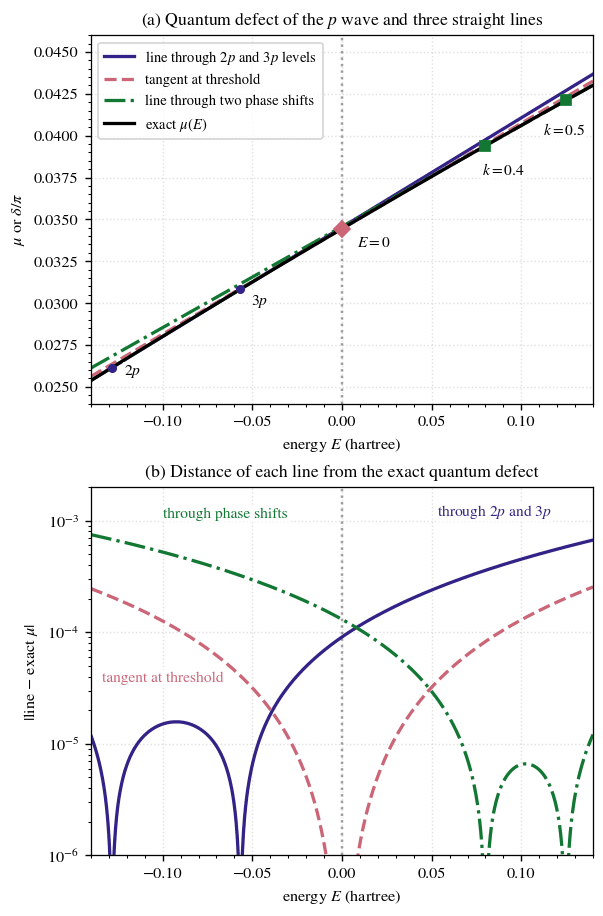

An electron moves in a model ion: nuclear charge 3, with two units of screening charge on a sphere of radius 1 bohr. This is not a real lithium atom. Its $p$ levels obey $E_n=-1/[2(n-\mu)^2]$ in hartree. Above threshold, over the range drawn, the quantum defect $\mu$ is practically $\delta/\pi$, where $\delta$ is the phase shift relative to Coulomb waves and $E=k^2/2$.

You need $\mu$ at the $4p$ level and $\delta/\pi$ at $k=0.35$ bohr$^{-1}$. Which choice of straight lines gives the smallest error in each?

| | $4p$ level | $k=0.35$ |
|---|---|---|
| **A** | line through $2p$ and $3p$ | line through phase shifts |
| **B** | tangent at threshold | line through phase shifts |
| **C** | tangent at threshold | tangent at threshold |
| **D** | line through $2p$ and $3p$ | tangent at threshold |

**Answer: B.**

Reading $\mu$ near $4p$ from panel (a) puts the level at $E\approx-0.032$; $k=0.35$ means $E\approx0.061$. In panel (b), the lowest curve is the dashed one at the first energy and the dash-dotted one at the second.

The curvature of $\mu(E)$ is nearly constant here, so a line's error scales with the product of the distances to its two anchor points. A tangent has a double anchor, at $E=0$.

- **A** fails at $4p$. The level is closer to $3p$ than to threshold, but the distant $2p$ anchor spoils the line: $0.096\times0.025\approx0.0024$, against $0.032^2\approx0.0010$ for the tangent.
- **C** fails at $k=0.35$. The phase-shift line is also extrapolating there, yet its product is $0.019\times0.064\approx0.0012$, against $0.061^2\approx0.0037$ for the tangent.
- **D** fails at both energies, for these two reasons.

The solid and dashed error curves cross between $3p$ and $4p$. The tangent therefore wins for every higher $p$ level too, while the line through $2p$ and $3p$ is best in the region around its own two levels.